\section*{Potential variance from randomly placed interface charges}

Charges placed at random on an oxide--semiconductor interface make the interface potential vary from point to point. We find the potential produced by one Fourier component of the charge, then add the components with Poisson statistics.

\subsection*{1. Conventions and premises}

SI units are used, and $q>0$ is the elementary charge. The permittivities $\varepsilon_{ox}$ of the oxide and $\varepsilon_s$ of the semiconductor are absolute, so each contains the factor $\varepsilon_0$. Their sum is written
\begin{equation}
\varepsilon=\varepsilon_s+\varepsilon_{ox}.
\end{equation}
Capacitances are per unit area. The coordinate $z$ is normal to the interface and points into the semiconductor; $\mathbf r$ is the position in the plane. Fourier transforms in the plane are defined by
\begin{equation}
h_{\mathbf k}=\int d^2r\,h(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r},\qquad
h(\mathbf r)=\int\frac{d^2k}{(2\pi)^2}\,h_{\mathbf k}\,e^{i\mathbf k\cdot\mathbf r},
\end{equation}
with $k=|\mathbf k|$. Angle brackets denote the average over placements of the charges.

\begin{description}
\item[P1, geometry.] The interface is the infinite plane $z=0$. A uniform oxide without volume charge fills $-t<z<0$. The gate at $z=-t$ is an ideal conductor at fixed potential. A uniform semiconductor fills $z>0$.
\item[P2, depletion.] The semiconductor is n-type, with a continuous density $N_D$ of ionised donors. A depletion layer of mean width $W$ carries the donor charge and no mobile charge. Beyond its sharp edge the material is neutral and at zero potential. Displacements of the edge are kept to first order.
\item[P3, traps.] The interface traps form a continuum at $z=0$. Their density $D_{it}$, per unit area and unit energy, is independent of position and energy. They are in equilibrium with the Fermi level $E_F$ of the bulk, and their charge is taken at its thermal mean.
\item[P4, fixed charges.] Immobile charges $+q$ lie at $z=0$. They form a Poisson process of mean density $N$: the numbers in disjoint regions are independent, and the number in an area $A$ is Poisson distributed with mean $NA$.
\item[P5, cutoff.] Fourier components of the fixed charge with $k>K$ are discarded. The wavevector $K$ is a parameter of the model, and $1/K$ is its short-distance scale.
\end{description}

A sixth premise, on the form of the response, is stated in Section 5.

\subsection*{2. Mean state and boundary conditions}

\paragraph{Mean state.} Spread the fixed charge uniformly, with density $qN$. In the depletion layer Poisson's equation reads $\psi_0''=-qN_D/\varepsilon_s$. Potential and field vanish at the edge, so
\begin{equation}
\psi_0(z)=-\frac{qN_D}{2\varepsilon_s}(W-z)^2,\qquad
W=\sqrt{\frac{2\varepsilon_s|\psi_s|}{qN_D}},
\label{eq:mean}
\end{equation}
where $\psi_s=\psi_0(0)<0$ is the mean interface potential. The gate bias, the mean fixed charge and the mean trap charge together set $\psi_s$. We take $\psi_s$ as given.

\paragraph{Fluctuation.} With the charges at positions $\mathbf r_i$, the sheet charge departs from its mean by
\begin{equation}
s(\mathbf r)=q\Big[\sum_i\delta(\mathbf r-\mathbf r_i)-N\Big].
\end{equation}
Write the potential as $\psi_0(z)+\phi(\mathbf r,z)$. The volume charge in the oxide and inside the depletion layer is the same as in the mean state. Subtracting the two Poisson equations gives
\begin{equation}
\nabla^2\phi=0\qquad(-t<z<0\ \text{ and }\ 0<z<W).
\label{eq:laplace}
\end{equation}

\paragraph{Gate.} The gate potential is fixed (P1), so $\phi(\mathbf r,-t)=0$.

\paragraph{Depletion edge.} The edge moves to $W+\delta W(\mathbf r)$, where the total potential and its gradient vanish. To first order in $\phi$ and $\delta W$,
\begin{equation}
\phi(\mathbf r,W)+\psi_0'(W)\,\delta W=0,\qquad
\partial_z\phi(\mathbf r,W)+\psi_0''(W)\,\delta W=0 .
\end{equation}
By \eqref{eq:mean}, $\psi_0'(W)=0$ and $\psi_0''=-qN_D/\varepsilon_s$. Hence
\begin{equation}
\phi(\mathbf r,W)=0,\qquad
\delta W=\frac{\varepsilon_s}{qN_D}\,\partial_z\phi(\mathbf r,W).
\label{eq:edge}
\end{equation}
For the fluctuation, the mean edge acts as a grounded plane. The second relation gives the displacement once $\phi$ is known.

\paragraph{Traps.} Let $\varphi(\mathbf r)=\phi(\mathbf r,0)$ be the fluctuation of the interface potential. It shifts a trap level from $E$ to $E-q\varphi$. With the Fermi function $f(E)=1/[1+e^{(E-E_F)/k_BT}]$, the number of trapped electrons per unit area changes by
\begin{equation}
\delta n_{it}=D_{it}\int_{-\infty}^{\infty}\big[f(E-q\varphi)-f(E)\big]\,dE .
\end{equation}
The integral vanishes at $\varphi=0$. Its derivative with respect to $q\varphi$ is $-\int f'\,dE=f(-\infty)-f(\infty)=1$. It therefore equals $q\varphi$, and the trap charge changes by
\begin{equation}
\delta Q_{it}=-q\,\delta n_{it}=-C_{it}\,\varphi,\qquad C_{it}=q^2D_{it}.
\label{eq:trap}
\end{equation}
No expansion in $q\varphi/k_BT$ was made: the linearity follows from the constant $D_{it}$ of P3. The induced charge opposes the potential that induces it, so the traps screen.

\paragraph{Interface.} The potential is continuous at $z=0$. Gauss's law equates the jump of the normal displacement field to the sheet charge $s+\delta Q_{it}$:
\begin{equation}
\varepsilon_{ox}\,\partial_z\phi\big|_{0^-}-\varepsilon_s\,\partial_z\phi\big|_{0^+}=s-C_{it}\,\varphi .
\label{eq:gauss}
\end{equation}

\subsection*{3. Response at one wavevector}

The equations are linear and invariant under translations in the plane, so different wavevectors do not mix. Equation \eqref{eq:laplace} becomes $\partial_z^2\phi_{\mathbf k}=k^2\phi_{\mathbf k}$. The solution that vanishes at $z=-t$ and at $z=W$, and equals $\varphi_{\mathbf k}$ at $z=0$, is
\begin{equation}
\phi_{\mathbf k}(z)=\varphi_{\mathbf k}\times
\begin{cases}
\dfrac{\sinh k(z+t)}{\sinh kt}, & -t\le z\le0,\\[2ex]
\dfrac{\sinh k(W-z)}{\sinh kW}, & 0\le z\le W.
\end{cases}
\label{eq:modes}
\end{equation}
Its slopes at the interface are $k\coth(kt)\,\varphi_{\mathbf k}$ on the oxide side and $-k\coth(kW)\,\varphi_{\mathbf k}$ on the semiconductor side. Insert them in \eqref{eq:gauss} and move the trap term to the left:
\begin{equation}
\varphi_{\mathbf k}=\frac{s_{\mathbf k}}{C(k)},\qquad
C(k)=\varepsilon_{ox}k\coth kt+\varepsilon_sk\coth kW+C_{it}.
\label{eq:kernel}
\end{equation}
The function $C(k)$ is the capacitance per unit area seen by a charge wave of wavevector $k$. We call it the full response. It has two limits.

For $k\to0$, use $u\coth u\to1$:
\begin{equation}
C(0)=C_{ox}+C_D+C_{it}\equiv C_{\rm tot},\qquad
C_{ox}=\frac{\varepsilon_{ox}}{t},\qquad C_D=\frac{\varepsilon_s}{W}.
\end{equation}
The gate, the depletion edge and the traps take up the countercharge in parallel.

For $k\to\infty$, use $\coth u\to1$: then $C(k)/k\to\varepsilon$. By \eqref{eq:modes} a short wave decays as $e^{-k|z|}$ on both sides, so the two dielectrics enter through the sum of their permittivities.

\subsection*{4. Poisson statistics}

Give each charge a form factor $S(k)$, which multiplies its Fourier transform. Under P5, $S=1$ for $k\le K$ and $S=0$ for $k>K$. By \eqref{eq:kernel}, a charge $q$ at the origin produces the interface potential $q\,g(\mathbf r)$, with
\begin{equation}
g(\mathbf r)=\int\frac{d^2k}{(2\pi)^2}\,\frac{S(k)}{C(k)}\,e^{i\mathbf k\cdot\mathbf r}.
\end{equation}
The function $g$ is real because $S/C$ is real and even in $\mathbf k$.

Divide the plane into small cells of area $\Delta A$, centred at $\mathbf R_j$. Let cell $j$ hold $n_j$ charges, and put $\delta n_j=n_j-N\Delta A$. By P4 different cells are independent, and the variance of a Poisson number equals its mean:
\begin{equation}
\langle\delta n_j\rangle=0,\qquad
\langle\delta n_j\,\delta n_l\rangle=N\Delta A\,\delta_{jl}.
\label{eq:poisson}
\end{equation}
Superposition gives, in the limit of small cells,
\begin{equation}
\varphi(\mathbf r)=q\sum_j g(\mathbf r-\mathbf R_j)\,\delta n_j .
\end{equation}
Hence $\langle\varphi\rangle=0$, and the variance is $\langle\varphi^2\rangle$. Square the sum and average. By \eqref{eq:poisson} the cross terms vanish:
\begin{equation}
\langle\varphi^2\rangle=q^2N\sum_j\Delta A\,g(\mathbf r-\mathbf R_j)^2
\;\longrightarrow\;q^2N\int d^2r\,g(\mathbf r)^2\qquad(\Delta A\to0).
\end{equation}
The result does not depend on the point of observation. For square-integrable $g$, Parseval's theorem gives $\int d^2r\,g^2=\int d^2k\,(S/C)^2/(2\pi)^2$. The angular integral contributes $2\pi$, so
\begin{equation}
\langle\varphi^2\rangle=\frac{q^2N}{2\pi}\int_0^\infty\frac{S(k)^2\,k\,dk}{C(k)^2}.
\label{eq:general}
\end{equation}

Two consequences follow.
\begin{itemize}
\item The charge enters as $q^2$, and variances of independent contributions add. For independent Poisson populations of charges $+q$ and $-q$, with densities $N_+$ and $N_-$, equation \eqref{eq:general} holds with $N=N_++N_-$. An interface with zero net fixed charge can thus have a nonzero variance.
\item For point charges, $S=1$ at all $k$, and the integrand tends to $1/(\varepsilon^2k)$. The integral then diverges logarithmically at large $k$, whatever the value of $C_{it}$. A cutoff is needed there. At small $k$ none is needed, since $C(0)>0$.
\end{itemize}

\subsection*{5. Closed form}

\begin{description}
\item[P6, response linear in $k$.] Replace $C(k)$ by the sum of its two limiting forms,
\begin{equation}
\tilde C(k)=\varepsilon k+C_{ox}+C_D+C_{it}=\varepsilon\,(k+k_0),
\label{eq:linear}
\end{equation}
where
\begin{equation}
k_0=\frac{C_{ox}+C_D+C_{it}}{\varepsilon_s+\varepsilon_{ox}}.
\label{eq:k0}
\end{equation}
\end{description}
The functions $\tilde C$ and $C$ agree at $k=0$, and their ratio tends to 1 as $k\to\infty$. Section 6 bounds the effect of the replacement. The length $1/k_0$ is the screening length in the plane: at $k=k_0$ the capacitances contribute as much to $\tilde C$ as the term $\varepsilon k$.

Let $\sigma^2$ denote the variance under P1--P6. Insert \eqref{eq:linear} and the sharp cutoff in \eqref{eq:general}, and substitute $u=k/k_0$:
\begin{equation}
\sigma^2=\frac{q^2N}{2\pi\varepsilon^2}\int_0^K\frac{k\,dk}{(k+k_0)^2}=V_0^2\,\Phi(x),
\label{eq:scaled}
\end{equation}
with
\begin{equation}
V_0=\frac{q}{\varepsilon}\sqrt{\frac{N}{2\pi}},\qquad x=\frac{K}{k_0},\qquad
\Phi(x)=\int_0^x\frac{u\,du}{(1+u)^2}.
\end{equation}
Split the integrand as $u/(1+u)^2=1/(1+u)-1/(1+u)^2$. Then
\begin{equation}
\Phi(x)=\Big[\ln(1+u)+\frac1{1+u}\Big]_0^x=\ln(1+x)-\frac{x}{1+x}.
\end{equation}
Restoring $K$ and $k_0$ gives the result:
\begin{equation}
\boxed{\;\sigma^2=\frac{q^2N}{2\pi(\varepsilon_s+\varepsilon_{ox})^2}
\left[\ln\!\Big(1+\frac{K}{k_0}\Big)-\frac{K}{K+k_0}\right]\;}
\label{eq:result}
\end{equation}
The charge density and the permittivities set the voltage scale $V_0$. The three capacitances and the cutoff enter through the single ratio $K/k_0$.

\subsection*{6. Bounds on two of the premises}

\paragraph{The linear form P6.} Let $\sigma_{\rm full}^2$ be the variance under P1--P5, with the response \eqref{eq:kernel}:
\begin{equation}
\sigma_{\rm full}^2=\frac{q^2N}{2\pi}\int_0^K\frac{k\,dk}{C(k)^2}.
\label{eq:full}
\end{equation}
For $u>0$,
\begin{equation}
u\coth u=u+\frac{2u}{e^{2u}-1}.
\end{equation}
The last term lies between 0 and 1, because $e^{2u}-1>2u$. So $u<u\coth u<u+1$. Apply this with $u=kt$ and with $u=kW$:
\begin{equation}
\varepsilon\,(k+k_1)<C(k)<\varepsilon\,(k+k_0),\qquad k_1=\frac{C_{it}}{\varepsilon}.
\end{equation}
A larger response gives a smaller integrand in \eqref{eq:full}. For $C_{it}>0$ both bounding integrals have the form \eqref{eq:scaled}, so
\begin{equation}
\sigma<\sigma_{\rm full}<\sigma_1,\qquad\sigma_1^2=V_0^2\,\Phi(K/k_1).
\label{eq:bracket}
\end{equation}
Further, $(k+k_0)/(k+k_1)\le k_0/k_1$ for $k\ge0$, which gives $\sigma_1\le(k_0/k_1)\,\sigma$. Therefore
\begin{equation}
1<\frac{\sigma_{\rm full}}{\sigma}<1+\frac{C_{ox}+C_D}{C_{it}}.
\label{eq:ratio}
\end{equation}
The closed form is a lower bound on the variance with the full response. The relative difference tends to zero as $C_{it}/(C_{ox}+C_D)$ grows, for any cutoff.

\paragraph{The edge displacement in P2.} Equations \eqref{eq:edge} and \eqref{eq:modes} give
\begin{equation}
\delta W_{\mathbf k}=-\frac{\varepsilon_s}{qN_D}\,\frac{k}{\sinh kW}\,\varphi_{\mathbf k}.
\end{equation}
This is again linear in the charge, so the argument of Section 4 applies:
\begin{equation}
\langle\delta W^2\rangle=\frac{\varepsilon_s^2N}{2\pi N_D^2}\int_0^K\frac{k^3\,dk}{C(k)^2\sinh^2kW}.
\end{equation}
Since $\tanh u\le u$, we have $u\coth u\ge1$ and $C(k)\ge C_{\rm tot}$. Replacing $C$ by $C_{\rm tot}$ and extending the integral to infinity both increase the right side. Expand $1/\sinh^2u=4\sum_{n\ge1}n\,e^{-2nu}$ and integrate term by term:
\begin{equation}
\int_0^\infty\frac{u^3\,du}{\sinh^2u}=4\sum_{n\ge1}\frac{6n}{(2n)^4}=\frac32\,\zeta(3),
\end{equation}
where $\zeta$ is the Riemann zeta function. With $\varepsilon_s/W=C_D$,
\begin{equation}
\frac{\langle\delta W^2\rangle^{1/2}}{W}<\sqrt{\frac{3\zeta(3)N}{4\pi}}\;\frac{1}{N_DW^2}\,\frac{C_D}{C_{\rm tot}}.
\label{eq:dW}
\end{equation}
This bounds the relative displacement that P2 keeps to first order.

\subsection*{7. Dependence on the capacitances}

\paragraph{Weak screening, $K\gg k_0$.} For large $x$, $\Phi=\ln x-1+2/x+O(x^{-2})$, so
\begin{equation}
\sigma^2\simeq V_0^2\Big[\ln\frac{K}{k_0}-1\Big].
\label{eq:weak}
\end{equation}
The capacitances and the cutoff enter through a logarithm.

\paragraph{Strong screening, $K\ll k_0$.} For small $x$, $\Phi=x^2/2-2x^3/3+O(x^4)$. With $\varepsilon k_0=C_{\rm tot}$,
\begin{equation}
\sigma^2\simeq\frac{q^2NK^2}{4\pi C_{\rm tot}^2}.
\label{eq:strong}
\end{equation}
In this limit $\tilde C\simeq C_{\rm tot}$ for all retained waves, and the response is local. An isolated patch of area $A$ and capacitance $AC_{\rm tot}$ holds a charge of variance $q^2NA$, so its potential has variance $q^2N/(AC_{\rm tot}^2)$. Equation \eqref{eq:strong} is this patch variance with $A=4\pi/K^2$.

\paragraph{General case.} At fixed $N$, $K$ and $\varepsilon$, the ratio $x$ is proportional to $1/C_{\rm tot}$. With $\Phi'(x)=x/(1+x)^2$,
\begin{equation}
\eta\equiv-\frac{\partial\ln\sigma}{\partial\ln C_{\rm tot}}
=\frac{x\,\Phi'(x)}{2\Phi(x)}=\frac{x^2}{2(1+x)^2\,\Phi(x)}.
\label{eq:eta}
\end{equation}
In the integral for $\Phi$ we have $1+u<1+x$, so $\Phi>x^2/[2(1+x)^2]$. Hence $0<\eta<1$. Adding trap capacitance lowers $\sigma$, but more slowly than $1/C_{\rm tot}$.

\subsection*{8. A cutoff from charges set back into the oxide}

Move the fixed charges to the plane $z=-d$, with $0<d<t$, and drop P5. The potential is still observed at $z=0$. Write $\phi_{\mathbf k}$ as the source-free solution \eqref{eq:modes} plus a part $v$, confined to the oxide, that carries the source and vanishes at $z=-t$ and $z=0$:
\begin{equation}
v(z)=\frac{s_{\mathbf k}}{\varepsilon_{ox}k\sinh kt}\times
\begin{cases}
\sinh kd\,\sinh k(z+t), & -t\le z\le-d,\\
-\sinh k(t-d)\,\sinh kz, & -d\le z\le0.
\end{cases}
\end{equation}
This function is continuous at $z=-d$. By the addition theorem for $\sinh$, the quantity $\varepsilon_{ox}v'$ drops there by $s_{\mathbf k}$, as Gauss's law requires. At the interface,
\begin{equation}
\varepsilon_{ox}\,v'(0^-)=-s_{\mathbf k}\,\frac{\sinh k(t-d)}{\sinh kt}.
\end{equation}
Insert the sum of the two parts in \eqref{eq:gauss}, now without $s$ on the right. The result is $\varphi_{\mathbf k}=S(k)\,s_{\mathbf k}/C(k)$ with
\begin{equation}
S(k)=\frac{\sinh k(t-d)}{\sinh kt}\;\longrightarrow\;e^{-kd}\qquad(t\to\infty).
\end{equation}

Take the thick-oxide form $S=e^{-kd}$ together with P6, and put $a=2k_0d$. Equation \eqref{eq:general} becomes
\begin{equation}
\frac{\langle\varphi^2\rangle}{V_0^2}=\int_0^\infty\frac{u\,e^{-au}\,du}{(1+u)^2}=(1+a)\,e^aE_1(a)-1,
\end{equation}
where $E_1(a)=\int_a^\infty e^{-w}\,dw/w$. To obtain it, split the integrand as in Section 5. The first term gives $e^aE_1(a)$. The second, integrated by parts, gives $1-a\,e^aE_1(a)$ and is subtracted.

For $a\to0$, $E_1(a)=-\gamma-\ln a+O(a)$, with $\gamma$ Euler's constant. The ratio then approaches $\ln(e^{-\gamma}/a)-1$. This coincides with \eqref{eq:weak} if
\begin{equation}
K=\frac{e^{-\gamma}}{2d}\qquad(2k_0d\ll1).
\end{equation}
In this limit a setback $d$ gives the same variance as a sharp cutoff, and the equivalent $K$ does not depend on the capacitances.

\subsection*{9. Spread of trap capture times}

Add two premises. The electron density at the interface, left out of the electrostatics by P2, follows the local potential by Boltzmann statistics: $n_s=n_{s0}\,e^{q\varphi/k_BT}$, with $n_{s0}$ its value in the mean state. An empty trap captures electrons at the rate $1/\tau=c_nn_s$, with the same coefficient $c_n$ at each point. Then
\begin{equation}
\ln\tau=-\ln(c_nn_{s0})-\frac{q\varphi}{k_BT}.
\end{equation}
This is linear in $\varphi$. Whatever the shape of the distribution of $\varphi$, the standard deviation of $\ln\tau$ over the interface is
\begin{equation}
\sigma_{\ln\tau}=\frac{q\sigma}{k_BT}.
\label{eq:tau}
\end{equation}
By \eqref{eq:eta}, a larger trap density at fixed $N$, $K$ and $W$ narrows the spread of $\ln\tau$.

\subsection*{10. Illustration: a model of HfO$_2$ on InGaAs}

Take a model stack standing for HfO$_2$ on n-type InGaAs at $T=300$~K. All of the following parameters are assumed, so the results belong to the model.
\begin{itemize}
\item Oxide: $\varepsilon_{ox}=20\,\varepsilon_0$ and $t=5$~nm.
\item Semiconductor: $\varepsilon_s=14\,\varepsilon_0$, $N_D=10^{17}\ \mathrm{cm^{-3}}$ and $|\psi_s|=0.25$~V.
\item Traps: $D_{it}=10^{13}\ \mathrm{cm^{-2}\,eV^{-1}}$.
\item Fixed charges at the interface: $N=2 \times 10^{12}\ \mathrm{cm^{-2}}$, with cutoff $K=2\ \mathrm{nm^{-1}}$.
\end{itemize}

\paragraph{Capacitances.} Equation \eqref{eq:mean} gives $W=62.2$~nm. Then
\begin{equation}
C_{ox}=3.54\ \mu\mathrm{F/cm^2},\qquad
C_D=0.199\ \mu\mathrm{F/cm^2},\qquad
C_{it}=1.60\ \mu\mathrm{F/cm^2}.
\end{equation}
The trap capacitance is smaller than the sum of the other two: it is $0.428$ times $C_{ox}+C_D$. From \eqref{eq:k0}, $k_0=0.177\ \mathrm{nm^{-1}}$, a screening length of $5.63$~nm.

\paragraph{Variance.} The scale is $V_0=30.0$~mV. The ratio is $x=11.3$, and $\Phi(x)=1.59$. Equation \eqref{eq:result} gives
\begin{equation}
\sigma=37.8\ \mathrm{mV},\qquad
\sigma_{\ln\tau}=\frac{q\sigma}{k_BT}=1.46.
\end{equation}
At this $x$ the weak-screening form \eqref{eq:weak} gives $35.8$~mV, which is below $\sigma$ by less than a tenth of $\sigma$. The strong-screening form \eqref{eq:strong} gives $239$~mV, more than twice $\sigma$. The stack lies near the weak-screening limit, with $\eta=0.27$.

\paragraph{Bounds.} The upper bound in \eqref{eq:bracket} is $\sigma_1=49.1$~mV. Numerical integration of \eqref{eq:full} gives $\sigma_{\rm full}=44.5$~mV, inside the bracket. It exceeds $\sigma$ by $18$\,\%, where \eqref{eq:ratio} allows up to $230$\,\%. By \eqref{eq:dW}, the root-mean-square displacement of the depletion edge is bounded by $0.73$\,\% of $W$.

\paragraph{Effect of the traps.} Set $C_{it}=0$ and keep $N$, $K$ and $W$. Then $k_0=0.124\ \mathrm{nm^{-1}}$, and \eqref{eq:result} gives $\sigma=41.4$~mV, or $\sigma_{\ln\tau}=1.60$ by \eqref{eq:tau}. Under P1--P6 the traps thus raise $C_{\rm tot}$ by a factor of $1.43$ and lower $\sigma$ by the smaller factor $1.09$, as $0<\eta<1$ requires.

The gap between the closed form $\sigma$ and the full result $\sigma_{\rm full}$ closes as $C_{it}$ grows beyond $C_{ox}+C_D$, which it equals at $D_{it}=2.3 \times 10^{13}\ \mathrm{cm^{-2}\,eV^{-1}}$. The figure shows both, with the upper bound $\sigma_1$, against $D_{it}$ for the model stack at fixed $N=2 \times 10^{12}\ \mathrm{cm^{-2}}$, $K=2\ \mathrm{nm^{-1}}$ and $W=62.2$~nm. Toward low trap density $\sigma$ levels off at its value without traps and the bracket \eqref{eq:bracket} widens, with $\sigma_{\rm full}$ inside it throughout.

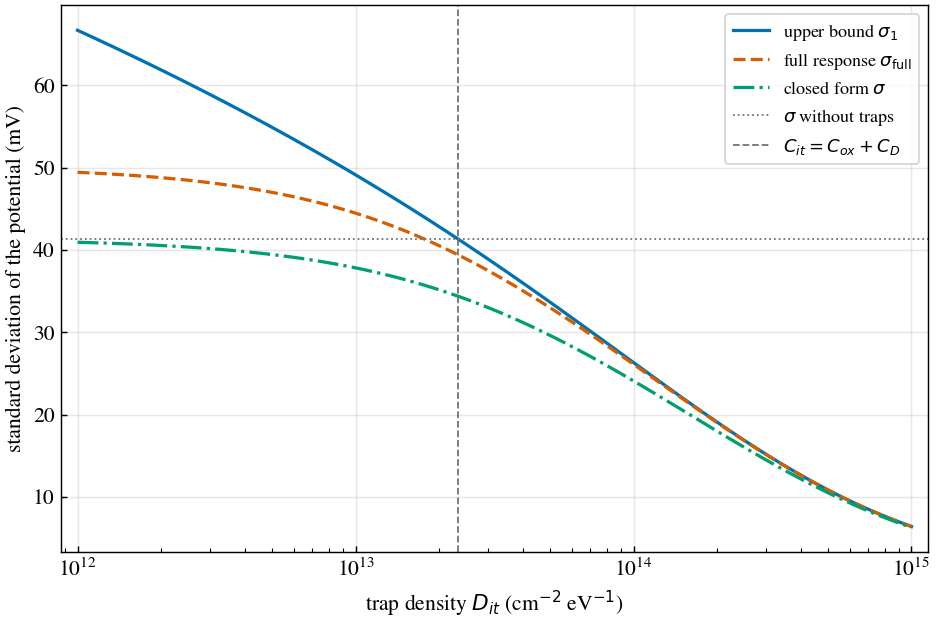

